LANGMUIR DOSE–COVERAGE LAW: SITE DENSITY AND STICKING PROBABILITY FROM METHANE YIELDS

1. The law and its inversion

A flat Al₂O₃ surface carries q methyl groups per unit area. Water vapour removes them by the half-reaction

Al–CH₃ + H₂O → Al–OH + CH₄.

Premises:
(a) The vapour is an ideal gas in equilibrium at temperature T, with partial pressure P at the surface.
(b) The reaction is irreversible. Each reacting water molecule removes one methyl group and releases one methane molecule, and no other process removes methyl groups or releases methane.
(c) A water molecule that strikes the surface reacts with probability β₀(1 − θ), where θ is the fraction of methyl groups already removed and β₀ is constant.
(d) θ = 0 at the start, and every part of the surface receives the same flux.

Let m be the mass of a water molecule, k Boltzmann's constant, μ = √(2πmkT), and E = Pt the exposure. Then

θ = 1 − exp(−E/E₀), with E₀ = qμ/β₀. (1)

The exposure that leaves a fraction ε of the methyl groups unreacted is

E(ε) = E₀ ln(1/ε) = (qμ/β₀) ln(1/ε). (2)

Two methane yields suffice to find both q and β₀. Let n₁ and n₂ be the molecules released per unit area by exposures E and 2E, each applied to a freshly methylated surface with the same q. If n₁ < n₂ < 2n₁, then

x = (n₂ − n₁)/n₁, u = ln(1/x), (3)
q = n₁²/(2n₁ − n₂), (4)
β₀ = μqu/E. (5)

Here x is the fraction left unreacted by the single exposure, and u = E/E₀.

2. The problem

The following readings are made for the exercise and rounded as data are. The surface and the vapour are at 150 °C, the water pressure is 5 Pa, and the molecular mass is 18.015 amu. Three separate runs give these methane yields:

Run 1: pulse 0.3 s, exposure 1.5 Pa s, n₁ = 3.20 nm⁻²
Run 2: pulse 0.6 s, exposure 3.0 Pa s, n₂ = 4.43 nm⁻²
Run 3: pulse 0.9 s, exposure 4.5 Pa s, n₃ = 4.93 nm⁻²

Each yield has an independent standard error σ = 0.02 nm⁻². The pressure gauge has a scale error, common to all runs, with a standard error of 2 %. The temperature has a standard error of 3 K. The pulse lengths are taken as free of error.

Find q, β₀ and the pulse that leaves a fraction ε = 0.01 unreacted, each with its error. Runs 1 and 2 determine the parameters; run 3 is kept to test the law.

3. The answer

Equation (3) gives x = 0.384 and u = 0.956. Equation (4) then gives

q = 5.20 nm⁻², with a standard error of 0.067 nm⁻².

With T = 423.15 K, the momentum factor is μ = 3.31 × 10⁻²³ kg m/s, and equation (5) gives

β₀ = 1.10 × 10⁻⁴, with a relative standard error of 2.7 %.

The characteristic exposure is E₀ = 1.57 Pa s. The exposure that leaves the fraction ε is 7.22 Pa s, or a pulse of 1.44 s at the pressure of the runs. A pulse of 1.53 s still reaches this target if u lies two standard errors below its inferred value.

4. Proof of the dose–coverage law

For a gas of number density P/(kT) with a Maxwell distribution, the flux onto a wall is

J = (P/kT) ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = P/√(2πmkT) = P/μ.

This is the Hertz–Knudsen flux. By premises (b) and (c), the number of methyl groups removed per unit area and time is

q dθ/dt = (P/μ) β₀(1 − θ).

Separating the variables and using θ(0) = 0 gives

−ln(1 − θ) = β₀Pt/(qμ),

which is equation (1). Setting 1 − θ = ε gives equation (2). If P varies during the pulse at constant T, the same integration replaces Pt by ∫P dt.

5. Proof of the inversion

By equation (1), the two yields are

n₁ = q(1 − x), n₂ = q(1 − x²), x = exp(−E/E₀).

Their ratio is n₂/n₁ = 1 + x, which gives equation (3). Since 0 < x < 1, the readings must satisfy n₁ < n₂ < 2n₁. Next,

2n₁ − n₂ = q(1 − 2x + x²) = q(1 − x)²,

and dividing n₁² by this gives equation (4). Equation (5) follows from u = E/E₀ = Eβ₀/(qμ).

Multiplying both yields by a common factor c leaves x, u and E₀ unchanged but multiplies q and β₀ by c. Yields in arbitrary units therefore determine E₀, and with μ the ratio β₀/q, but neither β₀ nor q alone.

6. How errors carry through

All errors are propagated to first order. Differentiating ln q and u with respect to the readings, then inserting n₁ = q(1 − x) and n₂ = q(1 − x²), gives

δq/q = (δn₂ − 2x δn₁)/[q(1 − x)²], (6)
δu = [(1 + x) δn₁ − δn₂]/[q x(1 − x)]. (7)

For independent errors σ, the standard errors are

σ_q/q = (σ/q) √(1 + 4x²)/(1 − x)²,
σ_u = (σ/q) √(1 + (1 + x)²)/[x(1 − x)].

The data give 1.3 % for q and 2.9 % for u.

These two errors are correlated, because they come from the same readings. The coefficients of δn₁ in (6) and (7) have opposite signs, and so do those of δn₂. The covariance of q and u is therefore negative, and adding their relative errors in quadrature would overstate the error of β₀. Differentiating equation (5) as a whole gives

δβ₀/β₀ = (A₁ δn₁ + A₂ δn₂)/q − δP/P + δT/(2T), (8)

A₁ = −2x/(1 − x)² + (1 + x)/[u x(1 − x)],
A₂ = 1/(1 − x)² − 1/[u x(1 − x)].

Here A₁ = 4.09 and A₂ = −1.78. The contributions to the relative standard error of β₀ are:

Yields: 1.7 %
Pressure scale: 2 %
Temperature: 0.35 %

Their quadrature sum is the 2.7 % stated in section 3. The contribution of the yields is smaller than the relative error of u, as a result of the negative covariance.

In the limit of short exposures, q is harder to infer from the yields than β₀. As u → 0,

A₁ → 2/u, A₂ → −1/(2u),

while (1 − x)² → u² in equation (6). At fixed σ and q, the error of β₀ from the yields thus grows as 1/u, whereas that of q grows as 1/u². The reason lies in the initial slope dn/dE = β₀/μ of the yield n = qθ, which contains β₀ but not q. The site density enters through the curvature.

7. The pulse for a chosen residue

Let τ be the pulse length of run 1. At the same pressure, equation (2) becomes

t(ε) = τ ln(1/ε)/u. (9)

Neither P, T nor m appears, so a scale error of the gauge cancels when the same gauge reading is used again. The relative standard error of t(ε) is that of u, 2.9 %.

The residue is more sensitive than the pulse. If the true value is u + δu, the pulse (9) leaves a fraction ε′ with

ln(ε′/ε) = −ln(1/ε) δu/u.

The relative error of u is multiplied by ln(1/ε) = 4.61, so to first order the residue has a relative standard error of 13 %. Replacing u by u − 2σ_u in equation (9) gives the longer pulse of section 3.

8. The test by the third run

Equation (1) predicts the third yield from the first two:

n₃ = q(1 − x³) = n₂ + (n₂ − n₁)²/n₁.

The prediction is 4.90 nm⁻². The reading exceeds it by 0.027 nm⁻². The derivatives of the prediction are −(2x + x²) with respect to n₁ and 1 + 2x with respect to n₂. With the error of n₃ itself, the difference has the standard error

σ √[1 + (1 + 2x)² + (2x + x²)²] = 0.045 nm⁻².

The reading agrees with the law within one standard error.

To see whether this test can tell laws apart, replace the sticking probability by β₀(1 − θ)². The rate equation then gives θ = z/(1 + z) with z = E/E₀, so that 1/n is linear in 1/E. The first two yields now predict

n₃ = 3/(4/n₂ − 1/n₁) = 5.08 nm⁻².

Let p be this prediction. Its derivatives are −p²/(3n₁²) with respect to n₁ and 4p²/(3n₂²) with respect to n₂. The difference between prediction and reading is 3.5 times its standard error. Of these two laws, the readings favour the one with the factor 1 − θ.

Both curves pass through the readings of runs 1 and 2 but separate at larger exposures, where the squared factor gives the higher yield. They show the yield n against the exposure E for the two laws, each with q and β₀ held at the values that runs 1 and 2 give under that law. The reading of run 3, at 4.5 Pa s, lies closer to the curve for the factor 1 − θ.

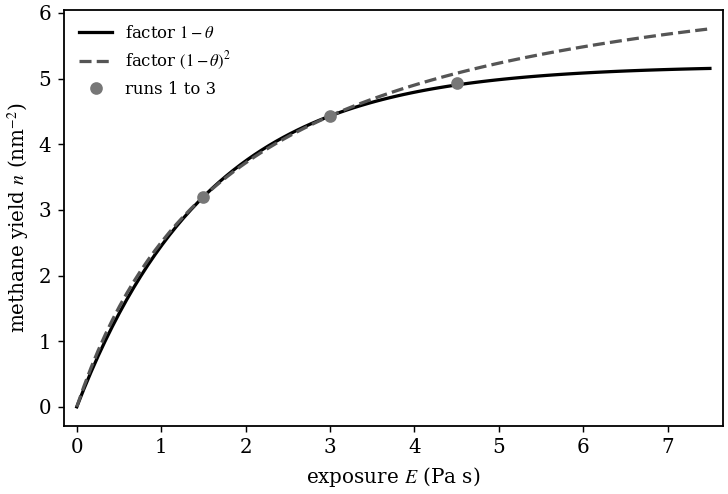

The choice of law matters for the inferred parameter. Under the squared factor, the same two yields would give

β₀ = μn₁n₂/[2E(n₂ − n₁)] = 1.27 × 10⁻⁴,

which is 16 % above the value from equation (5). This shift exceeds the standard error of β₀ found in section 6. That standard error is therefore conditional on premise (c), which run 3 tests.